A fast charged particle flying through a gas of hydrogen atoms loses energy at a rate that depends on one property of the atom: its mean excitation energy $I$, close to 15 eV. It is an average over every energy $\omega$ the atom can absorb, each weighted by how readily the atom absorbs it. The average is taken over $\ln\omega$, not over $\omega$ itself.

Exact formulas exist for all the weights. The trouble is that there are infinitely many of them: an endless ladder of levels crowding towards 13.6 eV, where the electron comes free, and a continuous range above. Suppose you want $I$ to within 0.001 eV and have only a pocket calculator. Where may you stop?

Start with the ladder, panel (a). The two upper curves use the same levels and the same weights, and differ only in the unit of energy. A complete sum gives the same $I$ in any unit, but an unfinished one does not. If you measure energies in units of 13.6 eV (1 Ry), the levels you leave out have energies close to 1, and the logarithm of 1 is zero. They hardly count. In electronvolts, each of them counts with $\ln 13.6 \approx 2.6$. Follow both curves to the dashed line and compare the numbers of levels needed.

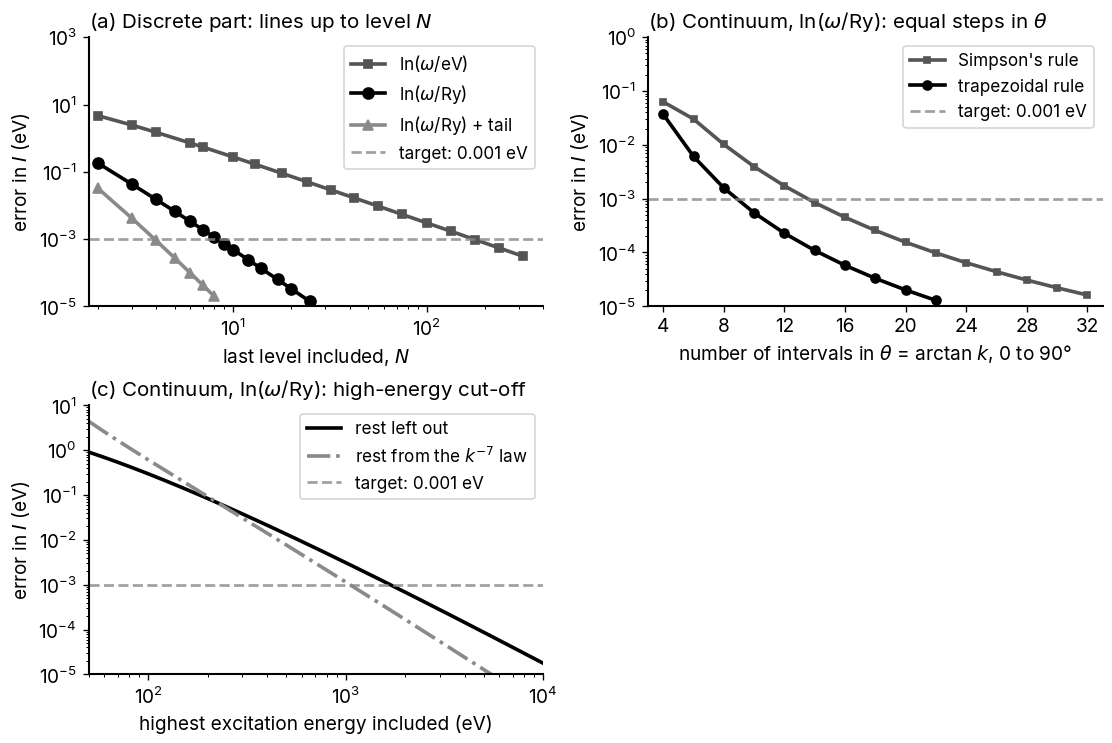

The triangles go one step further. High up the ladder the weights follow a simple law, so the missing levels can be replaced by a single term, $-0.39/(N+\tfrac12)^4$, added to the average logarithm.

For the continuous range, panel (b) offers two ways of adding up equally spaced samples. The angle $\theta$ squeezes all energies, up to infinity, into 0 to 90°. Simpson's rule is usually the more refined choice, yet here the plain trapezoidal rule wins at every setting drawn. Its largest error normally comes from the slopes at the two ends of the range, and this curve is flat at both. Simpson's rule combines a fine and a coarse grid to cancel that very error. With nothing there to cancel, it mainly lets in the faults of the coarse grid.

Now choose. The triangle at $N=4$ lies just under the dashed line, but it uses up nearly the whole allowance, and the continuum needs a share too. With the trapezoidal rule, both errors push $I$ upwards, so they add. Take $N=5$ instead, with an error of about 0.0003 eV, and ten trapezoidal intervals, with a little over 0.0005 eV. Together they stay below 0.0009 eV. Since the ladder starts at level 2 and the samples at 0 and 90° are zero, the bill is four levels, nine samples and one correction term.

The triangle at $N=3$ with ten Simpson intervals would save two levels. Each misses by about 0.004 eV, but in opposite directions, so the errors happen to nearly cancel. That is luck, not control. Among pairs that would meet the target even if their errors added, none drawn needs fewer levels and samples in total than yours.

What if your continuum comes as a table that ends at some energy? Then panel (c) decides. With nothing added beyond the end, the table must run to about 1700 eV, more than a hundred times the energy that frees the electron. Rare absorptions at very high energy still matter at this precision.

You can shorten the table by estimating the rest from a simple law: far up, the absorption per unit of energy falls as $k^{-7}$, where $k$ is the speed of the freed electron. But look at where the solid and dash-dotted curves cross. Leaving out the rest makes $I$ too low; the law makes it too high. Equal errors on opposite sides mean that, at the crossing, the law supplies about twice what is really missing. If your table ends to the left of that point, add nothing. If it ends to the right, use the law; the target then comes within reach at a little over 1000 eV.

One last choice is not in the figure: the mass of the nucleus. The calculation treats it as infinitely heavy. A real proton moves slightly, which lowers $I$ by about 0.008 eV, eight times the allowance you have just guarded. The remedy is a single multiplication: take the result times 0.999456.